\section*{Channelling on a compliant underlayer: limits and scaling}

\subsection*{Model}

A film of thickness $h$, shear modulus $\mu_f$, Poisson ratio $\nu$ and plane-strain modulus $E'=2\mu_f/(1-\nu)$ carries a uniform tension $\sigma$. It is bonded to an unstressed underlayer, with corresponding quantities $t$, $\mu$, $\nu_u$ and $E_u'$, which is bonded to a rigid base at $z=0$. Both layers are linear elastic and laterally unbounded. A straight channel in the plane $x=0$ parts both layers. The steady-state rate $G_{ss}$ is the energy released per unit advance, divided by $h$.

The shear-lag premise is that the displacement $u(x,z)$ normal to the channel follows from force balance along $x$, with added stresses $\sigma_{xx}=E'\partial_xu$ and $\sigma_{xz}=\mu_f\partial_zu$ in the film, and likewise with $E_u'$ and $\mu$ in the underlayer. All results belong to this model.

\subsection*{Results}

For $L\gg h,t$ the rate tends to
\begin{equation}\label{G0}
G_0=\frac{\sigma^2L}{E'},\qquad L=\sqrt{\frac{E'ht}{\mu}}.
\end{equation}
In general, linearity and dimensional analysis make $G_{ss}E'/(\sigma^2h)$ a function of $t/h$, $\mu/E'$, $\nu$ and $\nu_u$. Once $G_0$ is factored out, two groups remain, the ratios of shear compliances and of stretching stiffnesses:
\begin{equation}
\alpha^2=\frac{\mu h}{\mu_ft}=\frac{2}{1-\nu}\frac{h^2}{L^2},\qquad
\beta^2=\frac{E_u't}{E'h}=\frac{2}{1-\nu_u}\frac{t^2}{L^2}.
\end{equation}
Then $G_{ss}=G_0\Phi$, with
\begin{equation}\label{Phi}
\Phi=\frac2\pi\int_0^\infty\Bigl(1-\frac1D\Bigr)\frac{ds}{s^2},\qquad
D=\alpha s\coth\alpha s+\frac s\beta\tanh\beta s.
\end{equation}
For $\epsilon=\max(\alpha,\beta)\ll1$,
\begin{equation}\label{mid}
\Phi=1+\frac{\alpha^2-\beta^2}{6}+O(\epsilon^3).
\end{equation}
For a thin underlayer ($\alpha\gg1$, $\beta\ll\alpha$),
\begin{equation}\label{thin}
\Phi\simeq c\,\alpha\Bigl(1+\frac{2}{\alpha^2}\Bigr),\qquad c=\frac{14\zeta(3)}{\pi^3}=0.543,
\end{equation}
so $G_{ss}$ tends to the rigid-base value $G_r=c\sigma^2h/\sqrt{E'\mu_f}$. For a thick underlayer ($\beta\gg1$, $\alpha\beta\ll1$),
\begin{equation}\label{thick}
\Phi\simeq\frac{2}{\pi\beta}\ln\frac{4e^\gamma\beta^2}{\pi},
\end{equation}
where $\gamma$ is Euler's constant. Parallel channels advancing together at spacing $S$, with $\alpha,\beta\to0$, each have
\begin{equation}\label{array}
G_{ss}=G_0\tanh\frac{S}{2L}.
\end{equation}

\subsection*{Crossovers}

\emph{Thicknesses.} The product $\alpha\beta$ is independent of $h$ and $t$; take it small. The conditions $\alpha=1$ and $\beta=1$ then bound the window of \eqref{G0}:
\begin{equation}
t_-=h\frac{\mu}{\mu_f}\ll t\ll t_+=h\frac{E'}{E_u'}.
\end{equation}
With increasing $t$ the rate starts at $G_r$, grows as $t^{1/2}$ inside the window and logarithmically beyond it. With increasing $h$ at fixed $t$ it grows successively as $h\ln(t/h)$, $h^{1/2}$ and $h$, with crossovers at $tE_u'/E'$ and $t\mu_f/\mu$.

How closely does $G_0$ follow the full rate as the underlayer thickens? The plot shows both, divided by $G_r$, against $t/h$ for a film with an assumed Young's modulus of 70 GPa and $\nu=0.2$ on an underlayer with assumed $\mu=1$ GPa and $\nu_u=0.25$. The two stay close between the crossovers at $t_-/h=0.0343$ and $t_+/h=27.3$, where their ratio $\Phi$ is 1.15 and 0.90 respectively; below this window the full rate levels off at $G_r$, and above it the rate falls increasingly short of $G_0$.

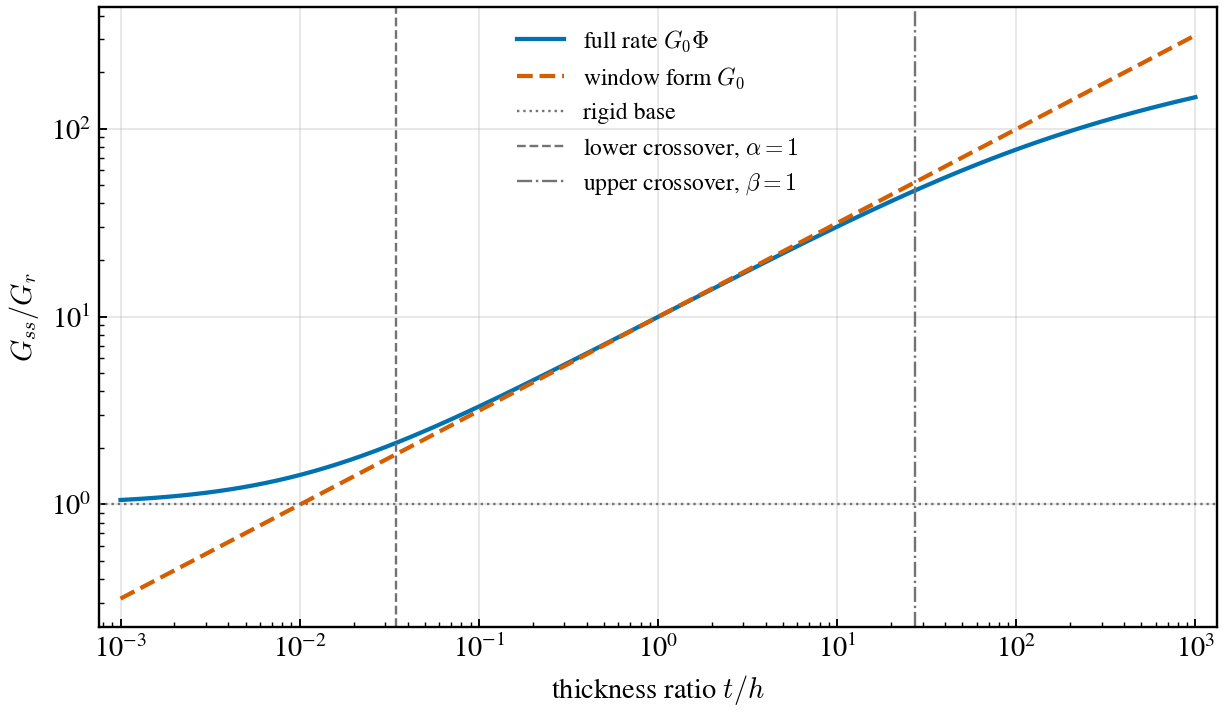

\emph{Modulus.} At fixed Poisson ratios, $\alpha^2$ and $\beta^2$ are proportional to $\mu$. A soft underlayer gives $G_{ss}\propto\mu^{-1/2}$ with a relative correction linear in $\mu$, up to the crossover $\mu_*=\mu/\epsilon^2$. As $\mu\to\infty$, $G_{ss}\to G_r$.

\emph{Spacing.} Expanding \eqref{array} gives
\begin{equation}
G_{ss}\simeq\frac{\sigma^2S}{2E'}\Bigl(1-\frac{S^2}{12L^2}\Bigr)\quad(S\ll L),\qquad
G_{ss}\simeq G_0\bigl(1-2e^{-S/L}\bigr)\quad(S\gg L).
\end{equation}
The leading terms cross at $S=2L$.

\subsection*{Proofs}

\emph{General rate.} Unit advance replaces an uncracked slice by a fully opened one. Unloading the two film faces releases $2\times\frac12\sigma h\bar u(0)$, where the bar averages over the film thickness, so $G_{ss}=\sigma\bar u(0)$.

At $x=0$, $E'\partial_xu=-\sigma$ in the film and $\partial_xu=0$ in the underlayer. The transform $\hat u=\int_0^\infty u\cos kx\,dx$ therefore obeys, in the two layers respectively,
\begin{equation}
\mu_f\partial_z^2\hat u-E'k^2\hat u=-\sigma,\qquad
\mu\,\partial_z^2\hat u-E_u'k^2\hat u=0.
\end{equation}
With $s=kL$, a fixed base and a shear-free top, the respective solutions are
\begin{equation}
\hat u=\frac{\sigma}{E'k^2}\Bigl[1-\frac{\alpha s\cosh[\alpha s(t+h-z)/h]}{D\sinh\alpha s}\Bigr],\qquad
\hat u=\frac{\sigma}{E'k^2}\,\frac{s\sinh(\beta sz/t)}{\beta D\cosh\beta s}.
\end{equation}
Their shear stresses agree at $z=t$, and continuity of $\hat u$ there fixes $D$. The bracket averages to $1-1/D$, and inversion at $x=0$ gives \eqref{Phi}.

An underlayer left intact adds the constraint $u(0,z)=0$ for $z<t$. By the principle of minimum potential energy, \eqref{Phi} is thus an upper bound for a channel confined to the film. For $E_u'=0$ the underlayer is a bed of independent shear springs, and the constraint has no effect.

\emph{Window.} For $s<1/\epsilon$, expanding $D\simeq1+s^2+(\alpha^2s^2-\beta^2s^4)/3$ turns the integrand into
\begin{equation}
\frac{1}{1+s^2}+\frac{\alpha^2-\beta^2s^2}{3(1+s^2)^2}+O(\epsilon^4).
\end{equation}
For $s>1/\epsilon$, $D\ge(s/\epsilon)\tanh1$, so extending this form to infinity costs $O(\epsilon^3)$. The two terms integrate to $\pi/2$ and $\pi(\alpha^2-\beta^2)/12$, proving \eqref{G0} and \eqref{mid}.

\emph{Thin underlayer.} With $y=\alpha s$, $D=y\coth y+d$, where $0\le d\le y^2/\alpha^2$. Hence $0\le(\tanh y)/y-1/D\le\alpha^{-2}\tanh^2y$. The integrals
\begin{equation}
\int_0^\infty\frac{y-\tanh y}{y^3}\,dy=\frac{7\zeta(3)}{\pi^2},\qquad
\int_0^\infty\frac{\tanh^2y}{y^2}\,dy=\frac{14\zeta(3)}{\pi^2}
\end{equation}
give $c\alpha\le\Phi\le c\alpha(1+2/\alpha^2)$ for every $\beta$, which proves the stiff limit. As $\alpha\to\infty$ and $\beta/\alpha\to0$, $\alpha^2d\to y^2$, and dominated convergence yields \eqref{thin}.

\emph{Thick underlayer.} For $\alpha\to0$ and $\theta=\beta s$,
\begin{equation}
\Phi=\frac{2\beta}{\pi}\int_0^\infty\frac{\tanh\theta\,d\theta}{\theta(\beta^2+\theta\tanh\theta)}.
\end{equation}
Split the integral at $X$, with $1\ll X\ll\beta^2$. The lower part is asymptotically $\beta^{-2}\int_0^X\theta^{-1}\tanh\theta\,d\theta\simeq\beta^{-2}\ln(4e^\gamma X/\pi)$, and the upper part $\beta^{-2}\ln(\beta^2/X)$. Their sum gives \eqref{thick}.

\emph{Array.} For $\alpha,\beta\to0$ the film displacement is uniform in $z$ and the underlayer is in simple shear, so $E'hu''=\mu u/t$. With $E'u'=-\sigma$ at $x=0$ and $x=S$,
\begin{equation}
u=\frac{\sigma L}{E'}\,\frac{\sinh[(S/2-x)/L]}{\cosh(S/2L)},
\end{equation}
and $\sigma u(0)$ is \eqref{array}.

\subsection*{An oxide cap on a porous low-$k$ layer}

Take $h=100$ nm and $t=300$ nm. For a model SiO$_2$ cap assume Young's modulus 70 GPa, $\nu=0.2$ and $\sigma=200$ MPa; for the underlayer assume $\mu=1$ GPa and $\nu_u=0.25$.

Then $L=1.48$ $\mu$m and $G_0=0.811$ J/m$^2$. Equation \eqref{Phi} gives $G_{ss}=0.800$ J/m$^2$, which is 17.0 times the rigid-base value. The crossovers lie at $t_-=3.43$ nm, $t_+=2.73$ $\mu$m, $\mu_*=9.11$ GPa and $S=2.96$ $\mu$m. Varying $t/h$ at these moduli gives:

\begin{center}
\begin{tabular}{lccccl}
Regime & $t/h$ & $\alpha$ & $\beta$ & $\Phi$ from \eqref{Phi} & Limiting form\\
\hline
Thin & 0.001 & 5.86 & 0.00605 & 3.352 & 3.363 from \eqref{thin}\\
$t=t_-$ & 0.0343 & 1 & 0.0354 & 1.150 & \\
Model stack & 3.0 & 0.107 & 0.331 & 0.987 & 0.984 from \eqref{mid}\\
$t=t_+$ & 27.3 & 0.0354 & 1 & 0.903 & \\
Thick & 1000 & 0.00586 & 6.05 & 0.468 & 0.465 from \eqref{thick}\\
\end{tabular}
\end{center}